Bessel-function pseudopotentials: limits and scaling of the core potential

1. Matching conditions

A norm-conserving pseudopotential replaces the all-electron (AE) orbital inside a core radius rc by a nodeless function with the same energy E, the same enclosed charge and a smooth join. We use Hartree atomic units (1 bohr = 0.0529 nm, 1 hartree = 27.2 eV). Let u be r times the radial wavefunction, l the angular momentum and L = l(l+1). The non-relativistic radial equation gives the total, screened potential:

V(r) = E + (u″ − Lu/r²)/(2u).   (1)

Assume u(rc) ≠ 0, and let D be the AE value of r u′/u at rc. Call a function matched if it is twice continuously differentiable, starts as r^(l+1) and has this D.

The Rappe–Rabe–Kaxiras–Joannopoulos (RRKJ) expansion is u = Σ aᵢfᵢ with fᵢ = r jₗ(qᵢr). Here jₗ is a spherical Bessel function, and q₁² < q₂² < … are all the values that make fᵢ matched. Since −fᵢ″ + Lfᵢ/r² = qᵢ²fᵢ, integration by parts over (0, rc) gives

(qᵢ² − qₘ²) ∫fᵢfₘ dr = (fᵢfₘ′ − fₘfᵢ′) at rc = 0.

The functions are therefore orthogonal. Their sum shares their D, so matching the value also matches the slope. With Nᵢ = ∫fᵢ² dr and Q the AE norm inside rc, three conditions remain:

Σ aᵢ rc jₗ(qᵢrc) = u(rc),
Σ aᵢ²Nᵢ = Q,
Σ aᵢqᵢ² rc jₗ(qᵢrc) = 2[E − V(rc)] u(rc).   (2)

The last follows from (1) and joins V continuously to the AE potential.

2. The bound

By the Sturm–Liouville theorem the fᵢ are complete, so any matched u can be expanded in them. Multiplying (1) by u² and integrating over the core gives

⟨V⟩ = ∫u²V dr / ∫u² dr = E − ½ Σ wᵢqᵢ² ≤ E − B,  B = q₁²/2,   (3)

because the weights wᵢ = aᵢ²Nᵢ/∫u² dr are non-negative and sum to 1. Equality requires u ∝ f₁. A mean cannot lie below the minimum, so V reaches E − B or lower somewhere in the core. We call B the guaranteed depth.

3. Dimensional analysis

Define s = r/rc, λᵢ = (qᵢrc)², φᵢ = fᵢ(r)/fᵢ(rc), nᵢ = ∫₀¹φᵢ² ds and bᵢ = aᵢfᵢ(rc)/u(rc). Conditions (2) become

Σ bᵢ = 1,  Σ nᵢbᵢ² = ν,  Σ λᵢbᵢ = k,   (4)

with ν = Q/[rc u(rc)²] and k = 2rc²[E − V(rc)]. For given l the atom enters through three pure numbers: D, ν and k. The depths are

B = λ₁/(2rc²),  E − ⟨V⟩ = Λ/(2rc²),  Λ = Σ nᵢλᵢbᵢ²/ν.

Halving rc at fixed D, ν and k thus quadruples both.

The equation φ″ = (L/s² − λ)φ makes 2λφ² the derivative of sφ′² + (λs − L/s)φ² − φφ′. Differentiating the same equation with respect to λ and integrating against φ gives dD/dλ = −n. Hence

nᵢ = (λᵢ + D² − D − L)/(2λᵢ),  dλᵢ/dD = −1/nᵢ.   (5)

At D = l + 1 the nodeless function s^(l+1) is matched, so λ₁ = 0. By (5), B is positive for D < l + 1 and negative for D > l + 1. In the latter case q₁ is imaginary and f₁ is r times a modified spherical Bessel function. This member must be kept in (3), since u = f₁ would violate a bound built from the first real root.

4. Limits in D for s states

For l = 0 the matching equation is x cot x = D, with λ = x².

(a) D near 1. Put δ = 1 − D. Inverting x cot x = 1 − x²/3 − x⁴/45 − … gives

λ₁ ≈ 3δ − 3δ²/5.

(b) D near 0, with rc near an extremum of u. Put x = π/2 + ε. Then (π/2 + ε) tan ε = −D, so ε ≈ −2D/π − 8D²/π³ and

λ₁ ≈ π²/4 − 2D − 4D²/π².

(c) D large and negative. Put x = π − ε. Then tan ε = (π − ε)/|D|, so ε ≈ π/(1 + |D|) and

λ₁ ≈ π²D²/(1 + |D|)².

The ceiling is the hard-wall value π², so B < π²/(2rc²).

(d) D large and positive. Put λ₁ = −y². Then y = D tanh y ≈ D[1 − 2exp(−2D)] and

λ₁ ≈ −D²[1 − 4exp(−2D)].

The linear growth 3δ meets the ceiling at D = 1 − π²/3 = −2.29, which marks the crossover from (a) to (c).

For high roots with x ≫ |D|, cot x is small and λᵢ ≈ (i − ½)²π² − 2D. The kinetic energy of the highest of M Bessel functions therefore grows as π²M²/(2rc²).

5. Limits in ν and k

Keep three functions, and define S = Σ 1/nᵢ, μ = (Σ λᵢ/nᵢ)/S and W = Σ (λᵢ − μ)²/nᵢ. Minimising the norm under the two linear conditions in (4), with Lagrange multipliers, gives

bᵢ° = [1/S + (k − μ)(λᵢ − μ)/W]/nᵢ,
ν₀ = 1/S + (k − μ)²/W.

This least norm is near 1/S for small |k − μ| and grows quadratically for large |k − μ|. The crossover is at |k − μ| = √(W/S).

The other solutions of the linear conditions are b = b° + τz, where z ∝ (λ₂ − λ₃, λ₃ − λ₁, λ₁ − λ₂) is scaled to Σ nᵢzᵢ² = 1. Since Σ zᵢ = Σ λᵢzᵢ = 0, their norm is ν₀ + τ². Real solutions thus need ν ≥ ν₀, and τ = ±√(ν − ν₀). The sign giving the shallower mean potential yields

νΛ = A − 2|C|√(ν − ν₀) + H(ν − ν₀),

with A = Σ nᵢλᵢ(bᵢ°)², C = Σ nᵢλᵢbᵢ°zᵢ and H = Σ nᵢλᵢzᵢ².

Near the threshold, Λ ≈ [A − 2|C|√(ν − ν₀)]/ν₀. For large ν, Λ ≈ H − 2|C|/√ν. The two parts of the norm, ν₀ and τ², are equal at ν = 2ν₀. Absence of nodes must be checked separately.

6. Changing the core radius

For a fixed atom, D moves with rc. Equation (1) gives rc dD/drc = D − D² + L − k, and combining this with (5) gives

dB/drc = [E − V(rc) − B]/(n₁rc).   (6)

B is stationary where the bound E − B equals the AE potential at rc.

7. A model of carbon 2s in diamond

Represent the carbon site by a spherical, hydrogen-like model with an assumed effective charge Z = 4. All numbers below belong to this model. Its potential and 2s orbital satisfy (1):

V = E + Z²/8 − Z/r,  u ∝ r(1 − Zr/2) exp(−Zr/2).

With ρ = Zrc, differentiation and integration give

D = 1 + ρ/(ρ − 2) − ρ/2,
k = 2ρ − ρ²/4,
ν = [8exp(ρ) − ρ⁴ − 4ρ² − 8ρ − 8]/[ρ³(ρ − 2)²].

At fixed ρ, radii scale as 1/Z and depths as Z². We take rc beyond the node at rₙ = 2/Z = 0.500 bohr.

Just outside the node, with d = rc − rₙ, D/rc ≈ 1/d − d/rₙ². Form (d) then gives B ≈ −1/(2d²) + 1/rₙ², which falls without limit as d → 0. For large ρ, 1 − D ≈ ρ/2 and form (c) gives B ≈ [π²/(2rc²)](1 − 4/ρ).

Between these ends, B turns positive at ρ = 4 (rc = 1 bohr), D vanishes at ρ = 3 + √5 (1.31 bohr), and the hard-wall crossover lies at 2.28 bohr. The table compares the numerical root λ₁ with the limiting forms.

rc (bohr)    D    λ₁    limiting form    B (eV)
0.8    2.07    −3.96    −4.00 (d)    −84.3
1.1    0.633    1.02    1.02 (a)    11.5
1.5    −0.500    3.37    3.37 (b)    20.4
3.0    −3.80    6.50    6.19 (c)    9.83

At a stationary point, (6) gives d²B/drc² = −Z/(n₁rc³) < 0, so B has a single maximum. Solving k = λ₁ places it at rc = 1.45 bohr, with B = 20.5 eV.

The guaranteed depth B, plotted against rc for Z = 4, rises steeply through zero at 1 bohr, peaks where it crosses E − V(rc), as (6) requires, and then falls slowly. Form (a) follows the numerical root around the sign change but drops below it at larger radii, where the large-ρ form [π²/(2rc²)](1 − 4/ρ) stays close.

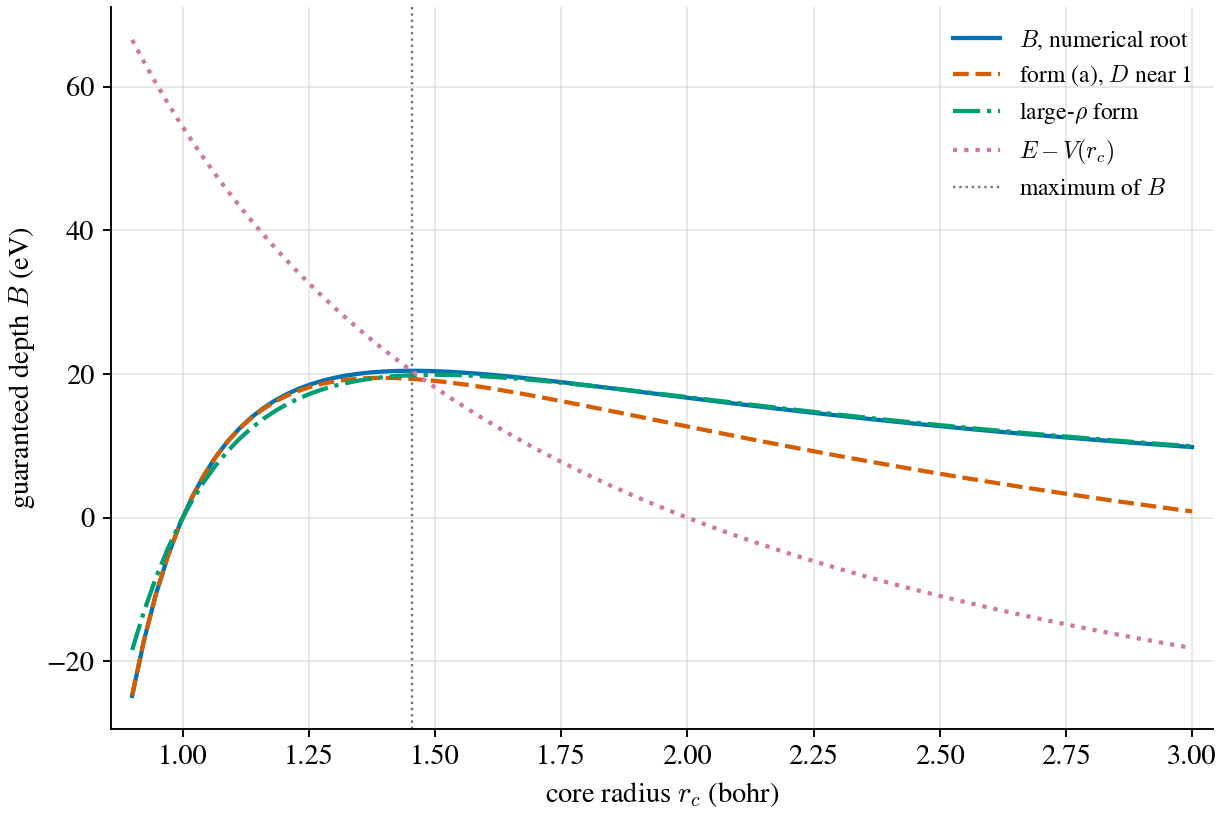

At rc = 1.5 bohr, k = 3 and ν = 0.501, between ν₀ = 0.421 and 2ν₀. The three wavenumbers are 1.22, 3.21 and 5.28 per bohr, the highest having a kinetic energy of 379 eV. The shallower solution is b = (0.889, 0.177, −0.0653), and it is nodeless.

The function f₁ alone would have norm n₁ = 0.611 instead of ν, so the inequality (3) is strict. The solution puts 96.4 % of its norm in f₁, and its mean potential lies 25.8 eV below E, against the guaranteed 20.4 eV.